# Squashed entanglement: additivity, monogamy and bounds

## Definition and statement

Let $\rho_{AB}$ be a state on finite-dimensional systems $A$ and $B$. An extension of $\rho_{AB}$ is a state $\rho_{ABE}$ with finite-dimensional $E$ and $\mathrm{tr}_E\,\rho_{ABE}=\rho_{AB}$. The squashed entanglement is

$$E_{sq}(A;B)_\rho=\tfrac12\inf_{\rho_{ABE}} I(A;B|E)_\rho ,\tag{1}$$

with the infimum over all extensions, with no bound on the dimension of $E$, and with

$$I(A;B|E)=S(AE)+S(BE)-S(E)-S(ABE).\tag{2}$$

Here $S(X)=-\mathrm{tr}\,\rho_X\log\rho_X$, and $\log$ has base 2, so that entanglement is counted in ebits. The following statements hold.

1. **Separable states.** If $\rho_{AB}$ is separable, $E_{sq}=0$.
2. **Pure states.** If $\rho_{AB}$ is pure, $E_{sq}=S(A)$.
3. **Monogamy.** For every state $\rho_{ABC}$, $E_{sq}(A;BC)\ge E_{sq}(A;B)+E_{sq}(A;C)$.
4. **Additivity.** $E_{sq}(\rho_{AB}\otimes\sigma_{A'B'})=E_{sq}(\rho_{AB})+E_{sq}(\sigma_{A'B'})$, where $AA'$ is held by one party and $BB'$ by the other.
5. **LOCC monotonicity.** Local operations and classical communication do not increase $E_{sq}$.
6. **Bounds.** $E_D\le E_{sq}\le E_C\le E_F$.
7. **Erasure.** If one photon of a Bell pair is lost with probability $q$ and the loss leaves an orthogonal flag state, all four quantities in statement 6 equal $1-q$.

## Premises and conventions

**Strong subadditivity.** The theorem of Lieb and Ruskai gives $I(A;B|E)\ge0$ for every finite-dimensional state. Hence $E_{sq}\ge0$.

**LOCC.** A protocol has finitely many rounds. In each round one party applies a quantum instrument with finitely many outcomes and sends the outcome to the other party. Local channels and the discarding of local systems are included.

**Distillable entanglement.** Let $|\Phi_K\rangle=K^{-1/2}\sum_{i=1}^{K}|ii\rangle$. A rate $r$ is achievable if LOCC protocols turn $\rho^{\otimes n}$ into states $\omega_n$ with $\langle\Phi_{K_n}|\omega_n|\Phi_{K_n}\rangle\to1$ and $\liminf_n \frac1n\log K_n\ge r$. $E_D$ is the supremum of the achievable rates.

**Entanglement of formation.** $E_F(\rho)=\inf\sum_i p_iS(A)_{\psi_i}$, with the infimum over finite decompositions $\rho=\sum_ip_i|\psi_i\rangle\langle\psi_i|$.

**Entanglement cost.** $E_C$ is the least asymptotic rate of ebits from which LOCC prepares $\rho^{\otimes n}$ with trace-norm error tending to zero. The theorem of Hayden, Horodecki and Terhal for finite-dimensional states gives

$$E_C(\rho)=\lim_{n\to\infty}\tfrac1nE_F(\rho^{\otimes n}).\tag{3}$$

## Four tools

**Chain rule.** Writing out both terms on the right with (2) and cancelling the entropies $S(BE)$ and $S(ABE)$ gives

$$I(A;BC|E)=I(A;B|E)+I(A;C|BE).\tag{4}$$

The definition (2) is symmetric in $A$ and $B$, so the same rule splits the first argument.

**Local processing.** Let a channel act on $A$ with output $A'$. By Stinespring's theorem it is an isometry $A\to A'G$ followed by the discarding of $G$. The isometry leaves the four entropies in (2) unchanged. Then

$$I(A;B|E)=I(A'G;B|E)=I(A';B|E)+I(G;B|A'E)\ge I(A';B|E).\tag{5}$$

The processed state on $A'BE$ extends the processed state on $A'B$. Taking the infimum over $E$ shows that a local channel on $A$ does not increase $E_{sq}$. By symmetry the same holds for $B$.

**Classical conditioning.** Let $\rho_{ABEX}=\sum_kp_k\,\rho^{(k)}_{ABE}\otimes|k\rangle\langle k|_X$ with orthonormal $|k\rangle$. For each subsystem $Y$ of $ABE$, block diagonality gives $S(YX)=H(p)+\sum_kp_kS(Y)_k$, where $H(p)=-\sum_kp_k\log p_k$. In $I(A;B|EX)$ the term $H(p)$ enters twice with each sign, so

$$I(A;B|EX)=\sum_kp_k\,I(A;B|E)_k.\tag{6}$$

**A lower bound.** Write $S(A|E)=S(AE)-S(E)$. Let $F$ purify $\rho_{ABE}$. Complementary parts of a pure state have equal entropy, so $S(AE)=S(BF)$ and $S(E)=S(ABF)$. Therefore $S(A|E)=-S(A|BF)$. Strong subadditivity in the form $S(A|BF)\le S(A|B)$ gives $S(A|E)\ge-S(A|B)$. It also gives $S(A|BE)\le S(A|B)$. Since (2) equals $S(A|E)-S(A|BE)$,

$$I(A;B|E)\ge-2S(A|B),\qquad E_{sq}(A;B)\ge S(B)-S(AB).\tag{7}$$

## Separable and pure states

**Separable states.** Let $\rho_{AB}=\sum_kp_k\,\alpha_k\otimes\beta_k$ be a finite decomposition, which exists in finite dimension by Carathéodory's theorem. Take the extension

$$\rho_{ABX}=\sum_kp_k\,\alpha_k\otimes\beta_k\otimes|k\rangle\langle k|_X .$$

By (6) its conditional mutual information is the average of the mutual informations of the product states $\alpha_k\otimes\beta_k$, which vanish. With $E_{sq}\ge0$ this proves statement 1.

**Pure states.** Let $\rho_{AB}=|\psi\rangle\langle\psi|$, and let $\rho_{ABE}=\sum_j\lambda_j|\chi_j\rangle\langle\chi_j|$ be an extension in its spectral decomposition with $\lambda_j>0$. The marginals of the $|\chi_j\rangle$ on $AB$ average to a pure state. A pure state is an extreme point of the set of states, so each marginal equals $|\psi\rangle\langle\psi|$. Each $|\chi_j\rangle$ then has Schmidt rank one across $AB|E$, so $|\chi_j\rangle=|\psi\rangle|e_j\rangle$. Hence $\rho_{ABE}=|\psi\rangle\langle\psi|\otimes\rho_E$, and

$$I(A;B|E)=I(A;B)=S(A)+S(B)-S(AB)=2S(A).$$

Every extension gives the same value, and half of it is $S(A)$. This proves statement 2.

## Monogamy

Let $\rho_{ABCE}$ be an extension of $\rho_{ABC}$. In the chain rule (4), the state on $ABE$ extends $\rho_{AB}$ through the system $E$. The state on $ACBE$ extends $\rho_{AC}$ through the system $BE$. Each term is therefore bounded below by the infimum for its own pair:

$$\tfrac12I(A;BC|E)\ge E_{sq}(A;B)+E_{sq}(A;C).$$

The right side does not depend on $E$. The infimum over extensions on the left gives statement 3.

## Additivity

**Superadditivity.** Let $\tau_{AA'BB'}$ be a state, which need not be a product, and let $\tau_{AA'BB'E}$ extend it. Applying the chain rule first to $AA'$ and then to $BB'$ gives

$$\begin{aligned}I(AA';BB'|E)={}&I(A;B|E)+I(A;B'|BE)\\&+I(A';B'|AE)+I(A';B|AB'E).\end{aligned}\tag{8}$$

The second and fourth terms are nonnegative. In the first term $E$ extends $\tau_{AB}$, and in the third term $AE$ extends $\tau_{A'B'}$. Dropping the second and fourth terms and taking the infimum over $E$ gives

$$E_{sq}(AA';BB')_\tau\ge E_{sq}(A;B)_\tau+E_{sq}(A';B')_\tau .\tag{9}$$

**Subadditivity on products.** Let $\rho_{ABE}$ and $\sigma_{A'B'E'}$ extend $\rho_{AB}$ and $\sigma_{A'B'}$. Their tensor product extends $\rho_{AB}\otimes\sigma_{A'B'}$. Entropy is additive on tensor products, so (2) gives

$$I(AA';BB'|EE')=I(A;B|E)_\rho+I(A';B'|E')_\sigma .$$

Taking the infimum over both extensions shows that $E_{sq}(\rho\otimes\sigma)\le E_{sq}(\rho)+E_{sq}(\sigma)$. Together with (9) for $\tau=\rho\otimes\sigma$ this proves statement 4. By induction, $E_{sq}(\rho^{\otimes n})=nE_{sq}(\rho)$.

## Convexity and LOCC monotonicity

**Convexity.** Let $\rho=\sum_kp_k\rho_k$ be a finite mixture. For $\varepsilon>0$ choose extensions $\rho^{(k)}_{ABE}$ of $\rho_k$ with $\frac12I(A;B|E)_k\le E_{sq}(\rho_k)+\varepsilon$. Their systems $E$ can be embedded in one finite-dimensional space. The state $\sum_kp_k\rho^{(k)}_{ABE}\otimes|k\rangle\langle k|_X$ extends $\rho$ through $EX$. By (6), $E_{sq}(\rho)\le\sum_kp_kE_{sq}(\rho_k)+\varepsilon$. Letting $\varepsilon\to0$,

$$E_{sq}\Big(\sum_kp_k\rho_k\Big)\le\sum_kp_kE_{sq}(\rho_k).\tag{10}$$

**Local measurement.** Let Alice, who holds $A$, apply an instrument with outcome $k$ of probability $p_k$ and post-measurement state $\rho_k$ on $A'B$. Recording $k$ in a register $X$ makes the instrument a channel $A\to A'X$. For an extension $\rho_{ABE}$, the steps (5), (4) and (6) give in turn

$$I(A;B|E)\ge I(A'X;B|E)=I(X;B|E)+I(A';B|EX)\ge\sum_kp_kI(A';B|E)_k .$$

For each $k$ the conditional state on $A'BE$ extends $\rho_k$, so the last sum is at least $2\sum_kp_kE_{sq}(\rho_k)$. Taking the infimum over $E$,

$$\sum_kp_kE_{sq}(\rho_k)\le E_{sq}(\rho).\tag{11}$$

**Communication.** After Alice sends $k$ to Bob, the state is $\sum_kp_k\,\rho_k\otimes|k\rangle\langle k|_X\otimes|k\rangle\langle k|_Y$, with $X$ held by Alice and $Y$ by Bob. Appending a fixed local register is a local channel, so it does not increase $E_{sq}(\rho_k)$. By (10) the squashed entanglement of the mixture is at most $\sum_kp_kE_{sq}(\rho_k)$, and by (11) this is at most $E_{sq}(\rho)$. The same argument holds with the parties exchanged. Discarding a local system is covered by (5). Induction over the rounds proves statement 5.

## The bounds

**$E_{sq}\le E_F$.** Let $\rho=\sum_ip_i|\psi_i\rangle\langle\psi_i|$. Convexity (10) and the pure-state value give $E_{sq}(\rho)\le\sum_ip_iS(A)_{\psi_i}$. The infimum over decompositions is $E_F(\rho)$.

**$E_{sq}\le E_C$.** Additivity and the preceding bound for $\rho^{\otimes n}$ give

$$E_{sq}(\rho)=\tfrac1nE_{sq}(\rho^{\otimes n})\le\tfrac1nE_F(\rho^{\otimes n}).$$

By (3) the right side tends to $E_C(\rho)$.

**$E_C\le E_F$.** Tensor products of the vectors in a decomposition of $\rho$ form a decomposition of $\rho^{\otimes n}$. Its average entropy is $n$ times that of the original decomposition. Hence $E_F(\rho^{\otimes n})\le nE_F(\rho)$, and (3) gives the claim.

**$E_D\le E_{sq}$.** Let LOCC turn $\rho^{\otimes n}$ into $\omega$ with $\langle\Phi_K|\omega|\Phi_K\rangle=1-\delta$. The proof makes $\omega$ diagonal in a basis of maximally entangled states and then uses (7).

Let $U_j$ be the $K^2$ operators $X^aZ^b$ with $a,b=0,\dots,K-1$, where $X|i\rangle=|i+1\bmod K\rangle$ and $Z|i\rangle=e^{2\pi \mathrm i\,i/K}|i\rangle$, the basis labels here running from $0$ to $K-1$. In the exponent, $\mathrm i$ is the imaginary unit and $i$ the label. These operators satisfy $\mathrm{tr}\,U_j^\dagger U_l=K\delta_{jl}$, so the vectors $|\Phi^{(j)}\rangle=(U_j\otimes1)|\Phi_K\rangle$ form an orthonormal basis. They commute up to phases, $U_kU_j=\chi_j(k)U_jU_k$, with $\sum_k\chi_j(k)\overline{\chi_l(k)}=K^2\delta_{jl}$.

Alice draws $k$ with probability $K^{-2}$ and tells Bob. They apply $U_k\otimes\overline{U_k}$ and discard $k$. Since $(U_k\otimes\overline{U_k})|\Phi_K\rangle=|\Phi_K\rangle$,

$$(U_k\otimes\overline{U_k})|\Phi^{(j)}\rangle=\chi_j(k)|\Phi^{(j)}\rangle .$$

Averaging over $k$ removes the off-diagonal elements of $\omega$ in this basis and keeps the diagonal ones. The resulting state $\tilde\omega$ has the eigenvalue $1-\delta$ on $|\Phi_K\rangle$ and $K^2-1$ other eigenvalues with sum $\delta$. With $h(\delta)=-\delta\log\delta-(1-\delta)\log(1-\delta)$, grouping the other eigenvalues gives

$$S(AB)_{\tilde\omega}\le h(\delta)+2\delta\log K .$$

Each basis vector has the marginal $1/K$ on $B$, so $S(B)_{\tilde\omega}=\log K$. Additivity, LOCC monotonicity and (7) now yield

$$nE_{sq}(\rho)\ge E_{sq}(\tilde\omega)\ge(1-2\delta)\log K-h(\delta).\tag{12}$$

For a protocol of achievable rate $r$, put $K=K_n$ and $\delta=\delta_n\to0$, divide by $n$ and let $n\to\infty$. Since $h\le1$, this gives $r\le E_{sq}(\rho)$. The supremum over $r$ completes statement 6.

## Bell pair with photon loss

**State.** Alice keeps a qubit $A$ maximally entangled with the polarisation of one photon. The photon enters a fibre modelled by polarisation-independent loss with probability $q$. The output $B$ has the basis $|0\rangle,|1\rangle,|e\rangle$, where $|e\rangle$ is the vacuum. The lost mode $C$ has the same basis. The joint state is

$$|\Omega\rangle=\sqrt{1-q}\,|\Phi_2\rangle_{AB}|e\rangle_C+\sqrt q\,|\Phi_2\rangle_{AC}|e\rangle_B .$$

The two terms have orthogonal states on $C$, so their cross terms vanish in the trace over $C$:

$$\rho_{AB}=(1-q)|\Phi_2\rangle\langle\Phi_2|+q\,\tfrac{1}{2}\mathbb 1_A\otimes|e\rangle\langle e|_B .\tag{13}$$

**Upper bound.** Decompose (13) into $|\Phi_2\rangle$ with weight $1-q$ and $|0\rangle|e\rangle$, $|1\rangle|e\rangle$ with weight $q/2$ each. The entropies of $A$ are $1$, $0$ and $0$. Hence $E_F\le1-q$.

**Lower bound.** For $q=1$ the bound $E_D\ge0$ suffices. For $q<1$ choose $0<\eta<1-q$. On each of $n$ independent pairs Bob measures whether $B$ is in $|e\rangle$. The number $m$ of surviving pairs is binomial with mean $n(1-q)$ and variance $nq(1-q)$. Bob tells Alice which pairs survived. If $m\ge k_n=\lfloor n(1-q-\eta)\rfloor$, they keep $k_n$ of them, which form $|\Phi_K\rangle$ with $K=2^{k_n}$. Otherwise they prepare a fixed product state. Chebyshev's inequality gives

$$P\big(m<n(1-q-\eta)\big)\le\frac{q(1-q)}{n\eta^2}\to0 .\tag{14}$$

The rate $1-q-\eta$ is achievable for every such $\eta$, so $E_D\ge1-q$. Statement 6 then forces

$$E_D=E_{sq}=E_C=E_F=1-q ,$$

which is statement 7.

**An optimal extension.** The nonzero eigenvalues of (13) are $1-q,\,q/2,\,q/2$. Those of $\rho_B$ are $(1-q)/2,\,(1-q)/2,\,q$. Therefore $S(AB)=h(q)+q$, $S(B)=h(q)+1-q$ and $S(A)=1$. The trivial extension, with one-dimensional $E$, gives $\frac12I(A;B)=1-q$, so it attains the infimum in (1).

**Monogamy.** Exchanging $B$ with $C$ and $q$ with $1-q$ leaves $|\Omega\rangle$ unchanged, so $E_{sq}(A;C)=q$. The joint state is pure, so $E_{sq}(A;BC)=S(A)=1$. The monogamy inequality holds here with equality: $1=(1-q)+q$.

What Alice's squashed entanglement with $B$ loses as $q$ grows, her squashed entanglement with the lost mode $C$ gains, and the two lines cross at $q=1/2$. The lower bound from (7), $S(B)-S(AB)=1-2q$, meets $E_{sq}(A;B)$ only at $q=0$ and is negative for $q>1/2$, although $E_{sq}(A;B)$ stays positive until $q=1$. All three quantities are plotted against the loss probability for one Bell pair sent.

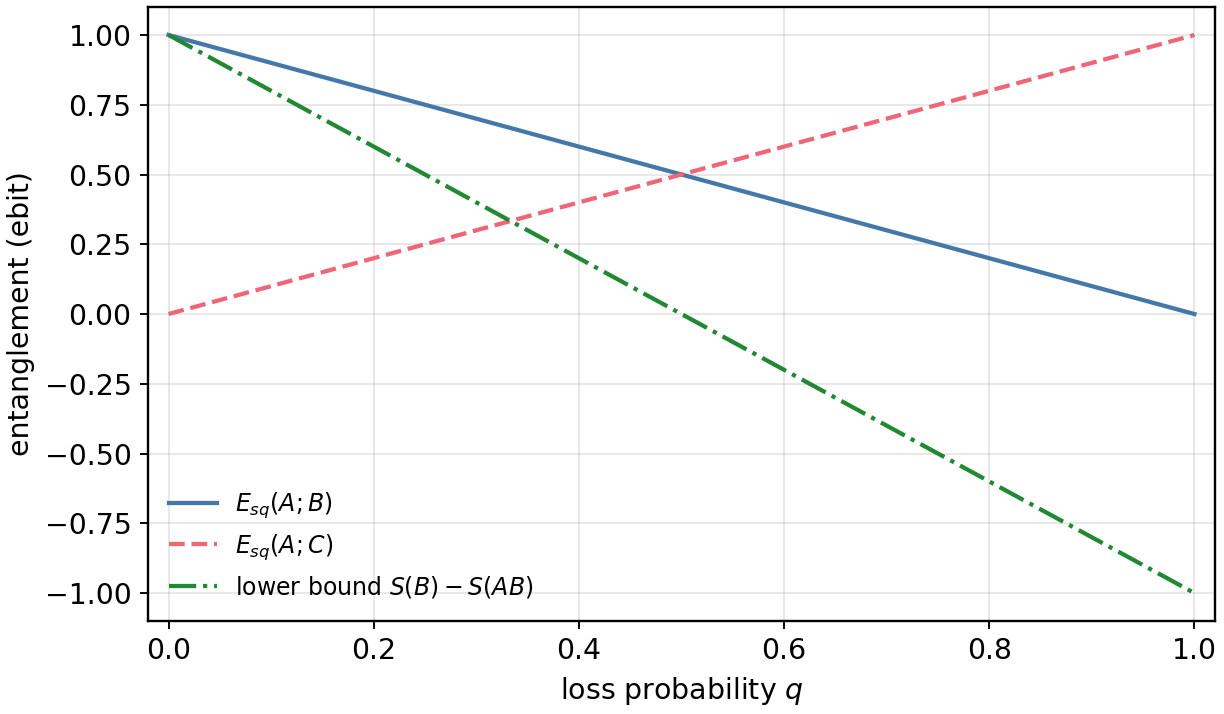

**Numerical illustration.** Let the given loss probability be $q=$ 0.3. The entropies are $S(A)=$ 1, $S(B)=$ 1.581 and $S(AB)=$ 1.181 bits. Half the mutual information is

$E_{sq}(A;B)=$ 0.700 ebit per pair sent.

The lost mode carries $E_{sq}(A;C)=$ 0.300 ebit, where $S(C)=S(AB)$ and $S(AC)=S(B)$ were used. For 10000 pairs sent, the total squashed entanglement between Alice and Bob is 7000 ebits. If they aim to keep 6500 intact pairs, the margin is $\eta=$ 0.050, and (14) bounds the probability of too few survivors by 0.0084.